\section*{Which way, and how fast, does WF$_6$ carry tungsten across a BF$_3$ source?}

\subsection*{Question}

I am modelling a BF$_3$ ion source with two facing tungsten surfaces, 10 mm apart, near 1800 K. Fluorine takes up metal as WF$_6$ at one surface and gives it back at the other. For a metal M and a halogen X the reaction is
\begin{equation}
\mathrm{M(s)}+n\,\mathrm{X(g)}\rightleftharpoons \mathrm{MX}_n\mathrm{(g)} ,
\end{equation}
with $n=6$ here. Which surface gains tungsten, and at what rate? How does the rate scale with gap, pressure, temperature and reaction enthalpy, and where does one scaling law give way to the next?

\subsection*{Answer}

If thermal diffusion is neglected and the formation of MX$_n$ from the solid and X is exothermic, metal goes to the hotter surface. For local equilibrium and uniform X pressure the molar metal flux is
\begin{equation}
J=-\frac{D\,p\,\Delta H}{R^2T^3}\,\frac{dT}{dx} ,
\label{eq:local}
\end{equation}
where $D$ is the diffusivity of MX$_n$ in the carrier gas, $p$ its partial pressure, and $\Delta H$ the enthalpy of the reaction as written, per mole of MX$_n$. A positive $J$ points along $+x$. I derive this law first, and then add thermal diffusion, finite surface exchange and finite halogen supply.

\subsubsection*{1. The local law and its dimensionless form}

The premises are an ideal gas at uniform total pressure $P$, with MX$_n$ and X dilute in an inert carrier (BF$_3$ in this model), no bulk flow, a pure solid, reaction at surfaces, and constant $\Delta H$. Equilibrium gives $p=K(T)\,p_X^{\,n}$. At uniform $p_X$ the van 't Hoff equation then gives
\begin{equation}
\frac{dp}{dT}=\frac{p\,\Delta H}{RT^2} .
\end{equation}
In a gas of non-uniform temperature, Fick's law is written with the mole fraction $y=p/P$:
\begin{equation}
J=-\frac{DP}{RT}\frac{dy}{dx}=-\frac{D}{RT}\frac{dp}{dx} .
\end{equation}
The second form follows because $P$ is uniform. Inserting $dp/dx=(dp/dT)(dT/dx)$ gives Eq.~(\ref{eq:local}). For $\Delta H<0$ the volatile compound has its higher pressure at the cold end, so it diffuses towards the hot end and decomposes there.

Dimensional analysis shows how much of this was fixed in advance. The seven quantities $J$, $D$, $p$, $RT$, $\Delta H$, $T$ and $dT/dx$ involve five independent dimensions: amount, length, time, energy and temperature. Two groups remain, so
\begin{equation}
\frac{J\,RT}{D\,p}\,\frac{T}{dT/dx}=f\!\left(\frac{\Delta H}{RT}\right) .
\end{equation}
The derivation supplies $f(z)=-z$. The number that matters is therefore
\begin{equation}
q=-\frac{\Delta H}{RT} ,
\end{equation}
positive for exothermic formation.

\subsubsection*{2. Small enthalpy: thermal diffusion takes over}

Let thermal diffusion act as well, with a factor $\alpha_T$ defined in the dilute limit by
\begin{equation}
J=-\frac{DP}{RT}\left(\frac{dy}{dx}+\alpha_T\,y\,\frac{d\ln T}{dx}\right) .
\end{equation}
A positive $\alpha_T$ drives MX$_n$ towards the cold. With $p_X$ still held uniform,
\begin{equation}
J=\frac{D\,p}{RT}\,(q-\alpha_T)\,\frac{d\ln T}{dx} .
\end{equation}
For $|q|\gg|\alpha_T|$ the leading correction to Eq.~(\ref{eq:local}) is the factor $1-\alpha_T/q$. For $|q|\ll|\alpha_T|$ the flux tends to a value independent of the enthalpy, and its direction is set by $\alpha_T$. The flux passes through zero at $\Delta H=-\alpha_TRT$.

For the tungsten model I assume $\Delta H=-$2000 kJ/mol and $\alpha_T=$ 0.3. Then $q=$ 134, the zero lies at $\Delta H=-$4.49 kJ/mol, and the relative correction is 0.224\%. From here on I set $\alpha_T=0$.

\subsubsection*{3. A gap with finite surface exchange and finite halogen supply}

Put the cold surface at $x=0$ and the hot one at $x=L$, with temperatures $T\mp\Delta T/2$, and write $\tau=\Delta T/T$. From here on $T$ is the mean temperature, and $p$ is the equilibrium pressure at $T$ and at the mean halogen pressure $p_X$. Transport coefficients are evaluated at $T$. MX$_n$ reacts only at the surfaces, so a steady $J$ is independent of $x$.

\paragraph{Surface exchange.} Let a fraction $\sigma$ of the MX$_n$ molecules that strike a surface react there. Near the wall, take the distribution of the normal velocity $v$ to be the normalised Maxwellian times $c+Jmv/(k_BT)$, where $c$ is the molar concentration of MX$_n$ and $m$ its molecular mass. Integration over one sign of $v$ gives the one-way fluxes
\begin{equation}
J_\pm=\frac{c\,\bar v}{4}\pm\frac{J}{2},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .
\end{equation}
Detailed balance sets the emission from the surface to $\sigma c_{\rm eq}\bar v/4$. At the cold wall, $J=\sigma(c_{\rm eq}\bar v/4-J_-)$. Solving for $J$,
\begin{equation}
J=k\,(c_{\rm eq}-c),\qquad k=\frac{\sigma\,\bar v}{2(2-\sigma)} .
\end{equation}
The hot wall obeys the same law with the opposite sign. Adding the pressure drops at the two walls and across the gas gives
\begin{equation}
\frac{RTL}{D}\,(1+B)\,J=p_{\rm cold}^{\rm eq}-p_{\rm hot}^{\rm eq},\qquad B=\frac{2D}{kL} .
\label{eq:drop}
\end{equation}

\paragraph{Halogen return.} Each mole of metal set down at the hot surface frees $n$ moles of X, which diffuse back with diffusivity $D_X$. I give X no surface resistance of its own, and no source or sink in the gas. Its pressure is then linear in $x$ and lower at the cold end by $nJRTL/D_X$. The cold end runs out of X at the flux
\begin{equation}
J_{\max}=\frac{2D_Xp_X}{nRTL} .
\end{equation}
With $\xi=J/J_{\max}$, the halogen pressures at the cold and hot surfaces are $p_X(1-\xi)$ and $p_X(1+\xi)$.

\paragraph{The flux equation.} The integrated van 't Hoff law gives the thermal factors
\begin{equation}
E_c=\exp\frac{q\tau/2}{1-\tau/2},\qquad E_h=\exp\frac{-q\tau/2}{1+\tau/2} .
\end{equation}
Equation~(\ref{eq:drop}) becomes
\begin{equation}
\rho\,\xi=E_c(1-\xi)^n-E_h(1+\xi)^n,\qquad \rho=\frac{2n(1+B)}{A},\qquad A=\frac{n^2Dp}{D_Xp_X} .
\label{eq:full}
\end{equation}
The left side rises with $\xi$ and the right side falls for $-1<\xi<1$, so there is one root in this interval. At $\xi=0$ the right side is $E_c-E_h$, which has the sign of $q$. Hence the root has the sign of $q$: within these premises, neither a large $\Delta T$ nor a slow surface nor a scarce halogen can reverse the direction of transport.

\subsubsection*{4. Small temperature difference: three resistances in series}

To first order in $\tau$, with $|q|\tau\ll1$, the right side of Eq.~(\ref{eq:full}) is $q\tau-2n\xi$. Therefore
\begin{equation}
J=\frac{J_0}{1+A+B},\qquad J_0=\frac{D\,p\,q}{RTL}\,\frac{\Delta T}{T} .
\label{eq:series}
\end{equation}
$J_0$ is Eq.~(\ref{eq:local}) with the gradient $\Delta T/L$. The three terms of the denominator belong to diffusion of MX$_n$, return of X, and exchange at the surfaces. The factor $n^2$ in $A$ has two origins: $n$ moles of X return per mole of metal, and the equilibrium pressure varies as the $n$th power of $p_X$.

The limits and their leading corrections follow by expansion:
\begin{equation}
J\simeq
\begin{cases}
J_0\,(1-A-B), & A,B\ll1,\\[3pt]
\dfrac{J_0}{A}\left(1-\dfrac{1+B}{A}\right), & A\gg1+B,\\[8pt]
\dfrac{J_0}{B}\left(1-\dfrac{1+A}{B}\right), & B\gg1+A .
\end{cases}
\end{equation}
The leading terms of the last two cases are
\begin{equation}
\frac{J_0}{A}=\frac{D_Xp_X\,q\tau}{n^2RTL},\qquad \frac{J_0}{B}=\frac{k\,p\,q\tau}{2RT} .
\end{equation}
The first contains neither $D$ nor $p$: the return of halogen sets the pace. The second contains neither $D$ nor $L$. For $\sigma=1$ it equals $\bar v/4$ times the difference of the equilibrium concentrations, which is the exchange between two plates without collisions in the gas.

To place the crossovers, use that $DP$ and $D_XP$ do not depend on $P$ at fixed $T$ in a dilute binary gas. Then $B\propto 1/(PL)$, while $A$ depends on neither $P$ nor $L$. A crossover is put where the term that grows in the denominator equals the sum of the others.

\begin{center}
\begin{tabular}{llll}
Parameter varied & Small values & Large values & Crossover \\ \hline
gap $L$ & $J\propto L^0$ & $J\propto L^{-1}$ & $L\,B/(1+A)$ \\
total pressure $P$ & $J\propto P^0$ & $J\propto P^{-1}$ & $P\,B/(1+A)$ \\
$D$ at fixed $D_X$ & $J\propto D$ & $J\propto D^0$ & $D/(A+B)$ \\
$D_X$ at fixed $D$ & $J\propto D_X$ & $J\propto D_X^0$ & $D_X\,A/(1+B)$ \\
$p$ at fixed $p_X$ & $J\propto p$ & $J\propto p^0$ & $p\,(1+B)/A$ \\
$p_X$ at fixed $K$ & $J\propto p_X^{\,n}$ & $J\propto p_X$ & $p_X[(1+B)/A]^{1/(n-1)}$ \\
$n$ at fixed $p$ & $J\propto n^0$ & $J\propto n^{-2}$ & $n\sqrt{(1+B)/A}$
\end{tabular}
\end{center}

The pressure row holds $p$ and $p_X$ fixed and needs both to stay small against $P$. For the reaction probability, $B=b(2-\sigma)/\sigma$ with $b=4D/(\bar vL)$. Surface exchange is half of the total resistance at
\begin{equation}
\sigma^*=\frac{2b}{1+A+b} .
\end{equation}
For $\sigma\ll\sigma^*$ the flux is proportional to $\sigma$. If $\sigma^*>1$, surface exchange dominates for every allowed $\sigma$.

When $q\gg1$, $p$ varies steeply with temperature. Hold $D$, $D_X$, $B$ and $p_X$ fixed, and let $p$ follow van 't Hoff. For $q>0$, $A$ rises as the source is cooled, and it equals $1+B$ at
\begin{equation}
T^*=\frac{T}{1+q^{-1}\ln[(1+B)/A]} .
\end{equation}
Well below $T^*$ the return of halogen limits the flux. Well above it the flux is $J_0/(1+B)$ and falls with the equilibrium pressure of MX$_n$.

\subsubsection*{5. Large temperature difference: growth, then a ceiling}

\paragraph{Halogen held uniform.} For $A\to0$ the flux is $J=Dp(E_c-E_h)/[RTL(1+B)]$. Expansion in $\tau$ gives
\begin{equation}
E_c-E_h=q\tau\left[1+\frac{\tau^2}{4}\left(1+q+\frac{q^2}{6}\right)+\dots\right] .
\label{eq:cubic}
\end{equation}
For $q\gg1$ the correction is $(q\tau)^2/24$. The natural unit of temperature difference is thus $T/|q|=RT^2/|\Delta H|$, over which $p$ changes by a factor $e$ to first order in the exponent. For $q\tau\gg1$ the flux is proportional to $E_c$, with the relative correction $-E_h/E_c$.

\paragraph{Halogen return in control.} For $A\to\infty$ at fixed $\tau$, $\rho\to0$. The two terms on the right of Eq.~(\ref{eq:full}) must balance, and the $n$th root gives
\begin{equation}
J=J_{\max}\tanh\!\left[\frac{q\tau}{2n(1-\tau^2/4)}\right] .
\label{eq:tanh}
\end{equation}
At small $\tau$ this is $J_0/A$ with the relative correction $\tau^2/4-(q\tau)^2/(12n^2)$. The correction is negative for $|q|>\sqrt3\,n$. So for $q>\sqrt3\,n$ a finite $\Delta T$ raises the flux above the linear law when halogen is plentiful, and lowers it when halogen return is in control. For small $\tau$, the linear law and the ceiling intersect at
\begin{equation}
\Delta T=\frac{2nRT^2}{|\Delta H|} .
\end{equation}

\paragraph{Approach to the ceiling at finite $A$.} For $q>0$ and $E_c\gg\rho\gg2^nE_h$, drop the hot-side term of Eq.~(\ref{eq:full}). With $\delta=1-\xi$ it reads $\delta^n=(\rho/E_c)(1-\delta)$, so
\begin{equation}
\delta\simeq\delta_0\left(1-\frac{\delta_0}{n}\right),\qquad \delta_0=\left(\frac{\rho}{E_c}\right)^{1/n} .
\label{eq:delta}
\end{equation}
The power $1/n$ makes the approach slow: to halve $\delta_0$, $E_c$ must grow by $2^n$. The exponential law of the uniform-halogen case meets the ceiling at $E_c=\rho$, again without the hot-side term. For $\rho>1$ this is
\begin{equation}
\Delta T_s=\frac{2T\ln\rho}{q+\ln\rho} .
\end{equation}

\subsubsection*{6. Numbers for the tungsten model}

The chosen conditions are $T=$ 1800 K, $L=$ 10 mm and $P=$ 10 Pa. The assumed model parameters are $p_X=$ 0.1 Pa of atomic fluorine, $p=$ 0.01 Pa of WF$_6$, $D=$ 1 m$^2$/s, $D_X=$ 3 m$^2$/s and $\sigma=$ 0.5, together with the enthalpy assumed above. WF$_6$ is the sole metal carrier. Its mass of 297.8 amu gives $\bar v=$ 358 m/s and $k=$ 59.6 m/s. The two resistance ratios are
\begin{center}
$A=$ 1.20, \qquad $B=$ 3.35.
\end{center}
Both exceed one, so diffusion of WF$_6$ is the smallest of the three resistances, and surface exchange is the largest. The crossovers, each with the other parameters held as in section 4, are:

\begin{center}
\begin{tabular}{ll}
Quantity & Crossover \\ \hline
gap & 15.2 mm \\
total pressure & 15.2 Pa \\
WF$_6$ diffusivity & 0.220 m$^2$/s \\
F diffusivity & 0.827 m$^2$/s \\
WF$_6$ pressure at fixed $p_X$ & 0.0363 Pa \\
F pressure at fixed $K$ & 0.129 Pa \\
reaction probability & 0.674 \\
mean temperature & 1783 K
\end{tabular}
\end{center}

The temperature unit $RT^2/|\Delta H|$ is 13.5 K. I therefore take one temperature difference well below it and one well above.

\begin{center}
\begin{tabular}{lll}
Flux in mol\,m$^{-2}$\,s$^{-1}$ & $\Delta T=$ 2 K & $\Delta T=$ 200 K \\ \hline
local law, $J_0$ & 9.92 × 10⁻⁶ & 9.92 × 10⁻⁴ \\
series law, Eq.~(\ref{eq:series}) & 1.79 × 10⁻⁶ & 1.79 × 10⁻⁴ \\
uniform halogen, finite $\Delta T$ & 2.28 × 10⁻⁶ & 0.0398 \\
ceiling, $J_{\max}$ & 6.68 × 10⁻⁴ & 6.68 × 10⁻⁴ \\
root of Eq.~(\ref{eq:full}) & 1.79 × 10⁻⁶ & 3.63 × 10⁻⁴
\end{tabular}
\end{center}

At the small difference the series law agrees with the root to better than 1\%, while the local law is too large by the factor $1+A+B=$ 5.55. At the large difference the series law is too small, and the uniform-halogen law is too large by a factor of 110. The flux there is 54.3\% of the ceiling. Equation~(\ref{eq:delta}) gives 53.7\%.

The exponential law meets the ceiling at $\Delta T_s=$ 98.9 K. If halogen return were the sole resistance, the corresponding scale $2nRT^2/|\Delta H|$ would be 162 K.

The metal flux $J$ is plotted against the temperature difference $\Delta T$ at $T=$ 1800 K, $L=$ 10 mm, $p_X=$ 0.1 Pa and $p=$ 0.01 Pa, with the other model parameters also held at the values above. The root of Eq.~(\ref{eq:full}) follows the series law at small $\Delta T$, then rises above it but stays below the ceiling. The uniform-halogen law instead crosses the ceiling close to $\Delta T_s$ and continues to climb.

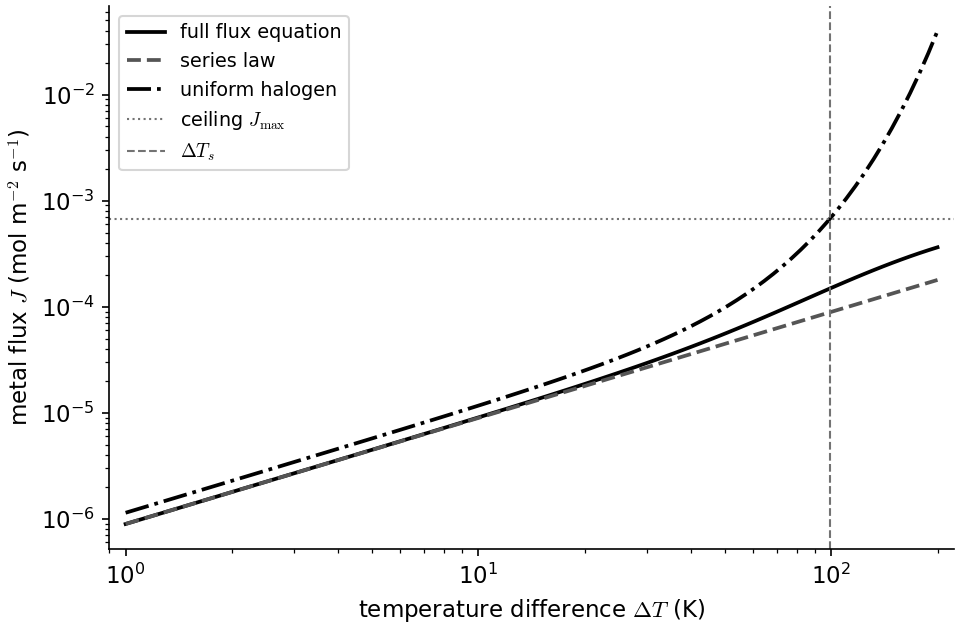

For $\Delta T=$ 200 K the hot surface gains tungsten at 66.7 mg\,m$^{-2}$\,s$^{-1}$, and the cold surface loses it at the same rate. WF$_6$ and F together reach their largest share of the total pressure next to the hot surface, 2.45\%, so the solution is consistent with the dilute premise. These rates belong to the model with its assumed parameters. With $\alpha_T=0$, the direction follows from $\Delta H<0$.